# How far does the chloride reaction get along an indium boat?

Hydrogen chloride passes over condensed indium and leaves partly converted to indium monochloride:

$$\mathrm{HCl(g)+In(cond)\rightleftharpoons InCl(g)+\tfrac12 H_2(g)}.$$

Five problems lead from the surface reaction to the composition at the boat exit. Cover each solution until you have answered its prediction question.

**Premises.** The boat is isothermal and in steady state. The gases are ideal, and the metal has activity 1. InCl is the sole chloride product, and chlorine is exchanged with the metal surface alone. The gas moves in plug flow: each cross-section has one composition, up to the surface, and there is no axial diffusion. HCl is treated in the dilute limit, so the volumetric flow $Q$ and the hydrogen pressure are constant along the boat.

**Conventions.** $Q$ is measured at boat temperature and pressure. The coordinate $a$ is the metal area already passed, from 0 at the inlet to $A$ at the exit. The inlet gas has HCl concentration $c_0$ and no InCl. The conversion $x$ is the fraction of the inlet HCl that has become InCl.

## Problem 1. The net surface rate

HCl is consumed at the rate $kc_{\rm HCl}$ per unit area and re-formed at the rate $k'c_{\rm InCl}$. Both $k$ and $k'$ are velocities, and the constant hydrogen pressure is absorbed in $k'$. Express the net consumption $J$ through $x$, $k$ and the equilibrium conversion $x_e$.

**Predict first:** as $x$ grows, does $J$ fall because HCl is lost, because InCl is gained, or for both reasons?

### Solution

One InCl forms for each HCl consumed, so $c_{\rm HCl}=c_0(1-x)$ and $c_{\rm InCl}=c_0x$. Hence

$$J=kc_0(1-x)-k'c_0x=c_0\,[k-(k+k')x].$$

Both reasons count: the loss of HCl contributes $k$ to the coefficient of $x$, and the gain of InCl contributes $k'$. At equilibrium $J=0$, which gives

$$x_e=\frac{k}{k+k'},\qquad k+k'=\frac{k}{x_e}.$$

Substitution yields

$$J=kc_0\left(1-\frac{x}{x_e}\right).$$

Here $k$ is the velocity of the forward reaction. The sum of both velocities is $k/x_e$.

## Problem 2. Where equilibrium lies

Let $p^\circ$ be the standard pressure and $h=p_{\rm H_2}/p^\circ$. The equilibrium constant is

$$K=\frac{(p_{\rm InCl}/p^\circ)\,h^{1/2}}{p_{\rm HCl}/p^\circ}.$$

Find $x_e$ and the ratio $k'/k$.

**Predict first:** hydrogen is a product of the reaction. Which way does more hydrogen move $x_e$?

### Solution

In an ideal gas the pressure ratio equals the concentration ratio, so at equilibrium

$$\frac{x_e}{1-x_e}=\frac{K}{\sqrt h}\quad\Longrightarrow\quad x_e=\frac{K}{K+\sqrt h}.$$

More hydrogen lowers $x_e$. Comparison with $x_e=k/(k+k')$ gives

$$\frac{k'}{k}=\frac{\sqrt h}{K}.$$

Thermodynamics fixes this ratio of the two velocities and leaves $k$ itself as a separate kinetic parameter.

## Problem 3. From a thin strip to the whole boat

Balance HCl over a strip of metal area $da$, then find the conversion at the exit.

**Predict first:** the inlet gas contains no InCl. Should the slope $dx/da$ at the inlet depend on $x_e$?

### Solution

The HCl flow entering the strip is $Qc_0(1-x)$, and the flow leaving it is $Qc_0(1-x-dx)$. Their difference is the amount consumed per unit time, $J\,da$:

$$Q\frac{dx}{da}=k\left(1-\frac{x}{x_e}\right).$$

**Pause again:** which variable would you separate, and what are its limits?

Conversion runs from 0 to $x$ while area runs from 0 to $A$:

$$\int_0^x\frac{d\xi}{1-\xi/x_e}=\frac{k}{Q}\int_0^A da
\quad\Longrightarrow\quad
-x_e\ln\left(1-\frac{x}{x_e}\right)=\frac{kA}{Q}.$$

Solving for $x$ gives the approach to equilibrium:

$$\boxed{x=x_e\left[1-\exp\left(-\frac{kA}{Qx_e}\right)\right]}$$

For small area the exponential expands to

$$x=\frac{kA}{Q}-\frac{1}{2x_e}\left(\frac{kA}{Q}\right)^2+\cdots$$

The initial slope is $k/Q$, independent of $x_e$ at fixed $k$ and $Q$. Equilibrium enters at second order, once InCl is present to react back. The factor $x_e$ in the exponent is essential: without it the initial slope would be $x_ek/Q$, in conflict with the strip balance at $x=0$.

## Problem 4. Nearness to equilibrium is not conversion

Define $N=kA/Q$ and the approach fraction $\varphi=x/x_e$. At fixed $N>0$, how do $\varphi$ and $x$ respond to a larger $x_e$? What area gives a chosen $\varphi$, and what does doubling the area do?

**Predict first:** do $\varphi$ and $x$ move in the same direction?

### Solution

The approach fraction is

$$\varphi=1-e^{-N/x_e}.$$

A larger $x_e$ makes $N/x_e$ smaller and therefore lowers $\varphi$. For the conversion, set $u=N/x_e$ and differentiate at fixed $N$:

$$\frac{\partial x}{\partial x_e}=1-(1+u)e^{-u}>0,$$

because $e^u>1+u$ for $u>0$. The two quantities move in opposite directions: a higher $x_e$ gives more conversion, yet leaves the gas relatively farther from its equilibrium.

Solving the expression for $\varphi$ for the area gives

$$A_\varphi=-\frac{Qx_e}{k}\ln(1-\varphi).$$

The relative gap is $1-\varphi=e^{-kA/(Qx_e)}$. Doubling $A$ doubles the exponent and so squares the gap.

## Problem 5. The indium boat at 950 K

A model indium boat at 950 K exposes 40 cm² of metal. The total gas flow is 10 cm³/s, referred to 273.15 K and 1 bar, and the boat also operates at 1 bar. The standard pressure is 1 bar. A hydrogen–nitrogen carrier, with nitrogen taken as inert, provides $h$ = 0.25. Two model parameters are assumed: $K$ = 2 at the boat temperature, and $k$ = 1.0 cm/s.

Find the exit conversion. Divide the unconverted HCl into a part set by equilibrium and a part set by the finite boat. Then find the effect of doubling the area, the area needed for $\varphi$ = 0.95, and the effect of changing to pure hydrogen at the same total flow and the same $k$.

**Predict first:** can a longer boat remove all the unconverted HCl?

### Solution

**Step 1: flow at boat temperature.** At equal pressure the volume of an ideal gas scales with temperature:

$$Q=Q_{\rm ref}\frac{T}{T_{\rm ref}}.$$

This gives $Q$ = 34.8 cm³/s and $N=kA/Q$ = 1.15.

**Step 2: equilibrium conversion.** From $x_e=K/(K+\sqrt h)$, $x_e$ = 0.800.

**Step 3: exit conversion.** The exponent is $N/x_e$ = 1.44, so the approach fraction is $\varphi$ = 0.763 and the exit conversion is

$x$ = **0.610**.

**Step 4: the unconverted part.** Write

$$1-x=(1-x_e)+(x_e-x).$$

The equilibrium part is 0.200 and the finite-boat part is 0.190, together 0.390. Added area can reduce the second part alone, so even an arbitrarily long boat leaves the first.

**Pause:** use the squared gap from Problem 4 to estimate the exit conversion for twice the area.

**Step 5: more area.** The relative gap falls from 0.237 to 0.0564, and the conversion rises to 0.755. Reaching $\varphi$ = 0.95 takes $A_\varphi$ = 83.4 cm².

**Step 6: pure hydrogen.** Now $h=1$, while $N$ is unchanged. Before reading the table, predict the direction of each entry.

| Quantity | $h$ = 0.25 | $h=1$ |
|---|---:|---:|
| Equilibrium conversion $x_e$ | 0.800 | 0.667 |
| Exit conversion $x$ | 0.610 | 0.548 |
| Approach fraction $\varphi$ | 0.763 | 0.822 |
| Initial slope $k/Q$ in cm⁻² | 0.0288 | 0.0288 |

Pure hydrogen lowers the exit conversion but brings the gas relatively closer to equilibrium, as Problem 4 requires. Both conversion profiles leave the inlet with the same slope and then separate as InCl accumulates. These numbers belong to the model boat, because they rest on the assumed $K$ and $k$.

Both curves are still climbing at the boat exit, 40 cm², and level off towards their own $x_e$ only over a longer boat. They show the conversion $x$ against the metal area passed $a$ for the two hydrogen pressures, with $Q$ = 34.8 cm³/s, $k$ = 1.0 cm/s and $K$ = 2 held fixed.

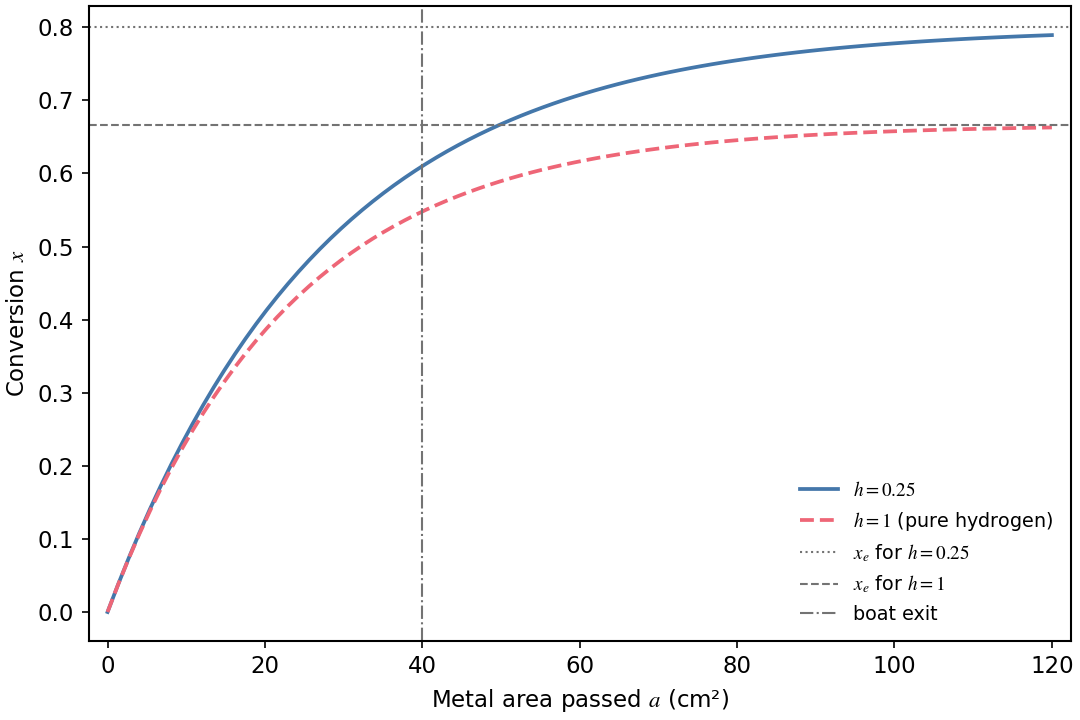

